Dear colleague,

The thermal NO that your burner makes in a given residence time follows from one rate equation. I build and solve it in seven problems, the last of which applies it to a methane–air abatement flame held at 1800 K for 0.2 s.

I follow one uniform parcel of burnt gas, an ideal gas at constant temperature T and pressure p. The symbol [X] is the number density of species X, n = p/(k_B T) is the total number density with k_B the Boltzmann constant, and x(X) = [X]/n is the mole fraction. By ppm I mean parts per million by mole of the wet gas. The chemistry is the Zeldovich pair

(I) O + N₂ ⇌ NO + N, with rate coefficients k₁ forward and k₋₁ backward,

(II) N + O₂ ⇌ NO + O, with rate coefficients k₂ forward and k₋₂ backward.

Both reactions obey the law of mass action. My premises are these five.

A. No other reaction makes or destroys NO or N, and there is no NO at time t = 0.

B. N₂ and O₂ are reservoirs of fixed density.

C. Reactions outside the pair hold the O atoms in equilibrium with O₂.

D. The N atoms are steady: their production and loss balance at each instant.

E. The oxidation of N is fast: k₂[O₂] ≫ k₋₁[NO]_eq, where [NO]_eq is the NO density in equilibrium with the reservoirs.

Problem 1. The equilibrium state

Find the equilibrium densities of O and NO, show that the four rate coefficients are not independent, and express premise E through the one-way rates at equilibrium.

Solution. Let K_O be the equilibrium constant of O₂ ⇌ 2 O, referred to a standard pressure p°, and K_NO that of N₂ + O₂ ⇌ 2 NO. Both are pure numbers, defined at equilibrium by K_O = x(O)² p/(x(O₂) p°) and K_NO = [NO]²/([N₂][O₂]). Solving for the two densities gives

[O]_eq = n √(K_O x(O₂) p°/p),  [NO]_eq = √(K_NO [N₂][O₂]).  (1)

By detailed balance, each reaction runs equally fast in both directions at equilibrium. I call these one-way rates R₁ and R₂:

R₁ = k₁[O]_eq[N₂] = k₋₁[NO]_eq[N]_eq,
R₂ = k₂[N]_eq[O₂] = k₋₂[NO]_eq[O]_eq.  (2)

Multiply the two balances. The densities of O and N cancel, leaving k₁k₂[N₂][O₂] = k₋₁k₋₂([NO]_eq)², so that

K_NO = k₁k₂/(k₋₁k₋₂).  (3)

Three rate coefficients and K_NO therefore fix the fourth coefficient. Now divide the backward form of R₁ by the forward form of R₂. The density [N]_eq cancels, and the ratio is

κ = R₁/R₂ = k₋₁[NO]_eq/(k₂[O₂]).  (4)

Premise E is the statement κ ≪ 1.

Problem 2. One equation for NO

Using premises A to D, eliminate the N atoms and find the rate of NO formation at any NO density between zero and equilibrium.

Solution. Measure both nitrogen species against their equilibrium values, a = [NO]/[NO]_eq and b = [N]/[N]_eq. Since O, O₂ and N₂ keep the densities they have in (2), the net forward rates of (I) and (II) are

w₁ = R₁(1 − ab),  w₂ = R₂(b − a).

Each reaction makes one NO molecule, while (I) makes an N atom and (II) removes one. Hence

d[NO]/dt = w₁ + w₂,  d[N]/dt = w₁ − w₂.  (5)

Premise D sets w₁ = w₂, that is κ(1 − ab) = b − a. This is linear in b, with the solution

b = (κ + a)/(1 + κa).  (6)

Substitution gives 1 − ab = (1 − a²)/(1 + κa). With w₁ = w₂ the NO rate is 2w₁, so

d[NO]/dt = 2R₁(1 − a²)/(1 + κa).  (7)

The factor 2 counts the two atoms of the N₂ molecule: one enters NO in (I), the other in (II). The sum of the two steps is N₂ + O₂ → 2 NO, so the pair has no net effect on the O atoms.

Define the formation time τ and the reduced time s by

τ = [NO]_eq/(2R₁),  s = t/τ.

Equation (7) then contains the single parameter κ:

da/ds = (1 − a²)/(1 + κa),  a = 0 at s = 0.  (8)

The same algebra tells you what premise C controls. Hold the O density at a constant multiple f of [O]_eq. The net rates become w₁ = R₁(f − ab) and w₂ = R₂(b − fa), the steady b is f times the value (6), and the right side of (7) is multiplied by f. The time τ is replaced by τ/f, while κ and the final NO density stay the same.

Problem 3. Fast oxidation of N

Add premise E, taken as the limit κ → 0 at fixed R₁ and [NO]_eq. Find the NO density as a function of time, its early and late behaviour, and the time to reach half of equilibrium.

Solution. Equation (8) becomes da/ds = 1 − a². Separating the variables and integrating from a = 0 gives artanh a = s, or

[NO]/[NO]_eq = tanh(2R₁t/[NO]_eq),  R₁ = k₁[O]_eq[N₂].  (9)

You can read the origin of the square from (6). At κ = 0 it gives b = a, so the N density rises in proportion to the NO density. The backward rate of (I), which is R₁ab, then equals R₁a², and it cancels the forward rate R₁ when a reaches 1.

For small s the expansion tanh s = s − s³/3 + … gives

[NO] = 2R₁t (1 − t²/(3τ²) + …).  (10)

At short times NO thus grows as 2R₁t. This leading term contains neither [NO]_eq nor any rate coefficient other than k₁.

For large s, the identity 1 − tanh s = 2/(exp(2s) + 1) shows that the remaining gap 1 − a tends to 2 exp(−2t/τ). The last stage of the approach has the time constant τ/2. Half of equilibrium is reached at t = τ artanh(1/2) = (τ/2) ln 3.

Problem 4. The error made by premise E

Keep premises A to D and let κ have any positive value. Solve (8), and bound the errors of the tanh law and of the linear law.

Solution. Write a = tanh u. Then da = (1 − a²) du, and (8) turns into ds/du = 1 + κ tanh u. Integration from u = 0 gives the solution in parametric form:

a = tanh u,  s = u + κ ln cosh u.  (11)

The time s increases with u without bound, so each time belongs to one value of u. At κ = 0 we have u = s and recover (9).

The derivative of ln cosh u is tanh u, which lies between 0 and u. Hence 0 ≤ ln cosh u ≤ u²/2. It follows from (11) that u ≤ s and that s − u ≤ κs²/2. The slope of tanh lies between 0 and 1, so the difference of the two tanh values is no larger than the difference of their arguments:

0 ≤ tanh s − a ≤ κs²/2.  (12)

The tanh law is therefore an upper bound on the NO for every κ.

For the linear law, note that s − tanh s is the integral of tanh² from 0 to s, which lies between 0 and s³/3. Add this to (12) and divide by s. Since a/s = [NO]/(2R₁t), the result is

0 ≤ 1 − [NO]/(2R₁t) ≤ κs/2 + s²/3.  (13)

You may thus use the linear law without premise E, provided s ≪ 1 and κs ≪ 1. The reason is the competition for N atoms: their loss to NO and their loss to O₂ stand in the ratio k₋₁[NO]/(k₂[O₂]) = κa, which is small as long as little NO has formed.

Later in the approach κ does enter. At a = 1/2 we have cosh² u = 1/(1 − a²) = 4/3, so (11) gives the half time

t_half = (τ/2)(ln 3 + κ ln(4/3)).  (14)

Near a = 1 the right side of (8) is 2(1 − a)/(1 + κ) to first order in 1 − a, so the final time constant is (1 + κ)τ/2.

Problem 5. How short a short time may be

Drop premise D and start the parcel with no N atoms. Keep the forward reactions alone, which are the terms of (5) of zeroth order in [NO]. Find how soon the slope 2R₁ is established.

Solution. Define the lifetime of an N atom against oxidation, τ_N = 1/(k₂[O₂]). Equations (5) now read

d[N]/dt = R₁ − [N]/τ_N,  d[NO]/dt = R₁ + [N]/τ_N.

The first has the solution [N] = R₁τ_N(1 − exp(−t/τ_N)). Insert it in the second and integrate:

[NO] = 2R₁t − R₁τ_N(1 − exp(−t/τ_N)).  (15)

For t ≪ τ_N the slope is R₁, because the N atoms have not yet reacted. For t ≫ τ_N the density is 2R₁(t − τ_N/2), the linear law delayed by half a lifetime. The subtracted term in (15) is at most R₁τ_N, so the relative shortfall from 2R₁t is at most τ_N/(2t).

Together with (13), this defines the short times of the linear law: t must be long compared with τ_N and short compared with both τ and τ/κ.

Problem 6. The quantities that you set

Express the initial rate, τ and κ through the pressure, the temperature and the mixture of a lean methane–air flame. Model the air as O₂ with mole fraction y and N₂ with mole fraction 1 − y. Let the methane burn completely to CO₂ and H₂O before t = 0, and let the parcel consist of these products and the remaining air.

Solution. The equivalence ratio φ is the O₂ needed for complete combustion divided by the O₂ supplied; lean means φ < 1. The reaction CH₄ + 2 O₂ → CO₂ + 2 H₂O conserves the number of molecules. One mole of methane comes with 2/(φy) moles of air, so the burnt gas amounts to 1 + 2/(φy) moles. Of these, 2/φ − 2 are O₂ and 2(1 − y)/(φy) are N₂. The reservoirs are therefore

x(O₂) = 2y(1 − φ)/(2 + φy),  x(N₂) = 2(1 − y)/(2 + φy).  (16)

Call r = 2R₁/n the initial growth rate of the NO mole fraction. Inserting (1) in the definitions of r, τ and κ gives

r = 2k₁n x(N₂) √(K_O x(O₂) p°/p),
τ = √(K_NO p/(K_O p° x(N₂))) / (2k₁n),
κ = (k₋₁/k₂) √(K_NO x(N₂)/x(O₂)).  (17)

The oxygen fraction cancels from τ, since [O]_eq and [NO]_eq both vary as its square root. It remains in κ, which grows as the oxygen excess falls. Premise E is thus a condition on the mixture as well as on the rate coefficients.

To compare parcels at different constant temperatures, assume that k₁ is proportional to exp(−θ₁/T) and K_O to exp(−θ_O/T), with constant prefactors and constant characteristic temperatures θ₁ and θ_O. At fixed pressure and mixture, n varies as 1/T, and K_O enters r through its square root. Hence

r ∝ (1/T) exp(−Θ/T),  Θ = θ₁ + θ_O/2,
d(ln r)/dT = Θ/T² − 1/T.  (18)

Problem 7. Your abatement flame

The burnt gas of a methane–air flame stays at 1800 K for 0.2 s. Find the NO at the end of that time, check the premises, compare the three laws at longer times, and find how well you must know the temperature.

No measured data enter. All of the following are assumed parameters of a model gas, and the results are those of this model. The pressure is p = 100 kPa, the equivalence ratio is φ = 0.7, and the air has y = 0.21. At the flame temperature I assume

K_O = 1.5 × 10⁻⁸, referred to p° = 100 kPa,
K_NO = 1 × 10⁻⁴,
k₁ = 2 × 10⁻¹⁹ cm³/s,
k₋₁ = 5 × 10⁻¹¹ cm³/s,
k₂ = 4 × 10⁻¹² cm³/s.

For the temperature dependence I assume θ₁ = 38000 K and θ_O = 60000 K.

Solution. Equation (3) fixes k₋₂ = 1.6 × 10⁻¹⁶ cm³/s. The total density is n = 4.02 × 10¹⁸ cm⁻³, and (16) gives x(O₂) = 0.0587 and x(N₂) = 0.736. By (1), the equilibrium O atoms amount to 29.7 ppm and the equilibrium NO to 2080 ppm. From (2) and (17),

R₁ = 7.07 × 10¹³ cm⁻³ s⁻¹,
r = 35.1 ppm per second,
τ = 59.1 s,
κ = 0.44.

Your residence time corresponds to s = 0.00338. The linear law gives 7.029 ppm of NO, and the tanh law (9) gives 7.029 ppm.

Now the premises. The value of κ exceeds 1/3, so this mixture does not satisfy premise E, and the use of (9) has to rest on the bounds of Problem 4. Solving (11) for u gives 7.023 ppm. By (13), this lies below the linear law by at most 0.075 percent, and by (12) the tanh value lies between the two. All three agree to better than one part in a thousand at your residence time.

For premise D, the N lifetime is τ_N = 1.06 × 10⁻⁶ s, so the start-up described by (15) lowers the NO by a fraction of at most 2.6 × 10⁻⁶. For premise B, each NO molecule takes half an O₂ molecule, so the NO formed uses a fraction 6.0 × 10⁻⁵ of the oxygen and a smaller fraction of the nitrogen. The O atoms hold a further fraction 2.5 × 10⁻⁴ of the oxygen. Premise C remains an assumption of the model; by Problem 2, an O density held at f times its equilibrium value multiplies r by f.

For longer times at the same temperature, with the reservoirs held fixed, the three laws give these NO mole fractions in ppm:

t = 0.2 s: linear 7.03, tanh law 7.03, equation (11) 7.02
t = 6 s: linear 211, tanh law 210, equation (11) 206
t = 20 s: linear 703, tanh law 677, equation (11) 636
t = 60 s: linear 2110, tanh law 1600, equation (11) 1450
t = 200 s: linear 7030, tanh law 2070, equation (11) 2050

At 60 s the tanh law exceeds the solution (11) by 9.8 percent. It puts the half time at 32.5 s, whereas (14) gives 36.2 s. Either is more than a hundred times your residence time.

The NO mole fraction is plotted against time for the three laws, at 1800 K and 100 kPa with φ = 0.7 and the reservoirs held fixed. All three start with the same slope r, but the linear law crosses the equilibrium value of 2080 ppm at t = τ = 59.1 s, while the other two bend over and approach it from below. The solution (11), with κ = 0.44, stays under the tanh law throughout, as (12) requires.

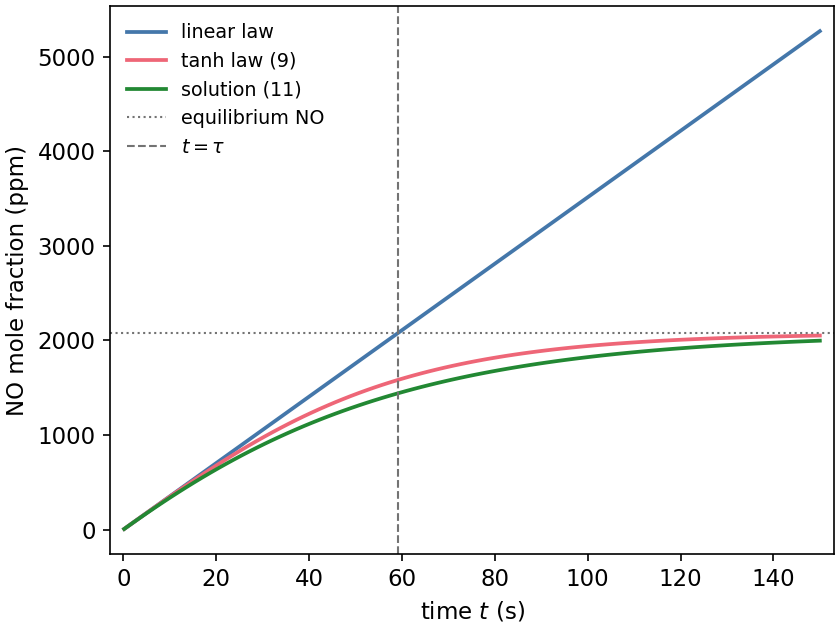

For the temperature, (18) has Θ = 68000 K, and the initial rate rises by 2.04 percent per kelvin. It doubles when the parcel is 34.6 K hotter. To predict the NO to within 10 percent, you need the temperature to within 4.9 K, to first order in the temperature error.

After 0.2 s at 1800 K the model flame therefore holds 7.0 ppm of thermal NO, which is 0.34 percent of the equilibrium value. It is still on the linear part of the curve, [NO] = 2R₁t, where halving the residence time halves the NO.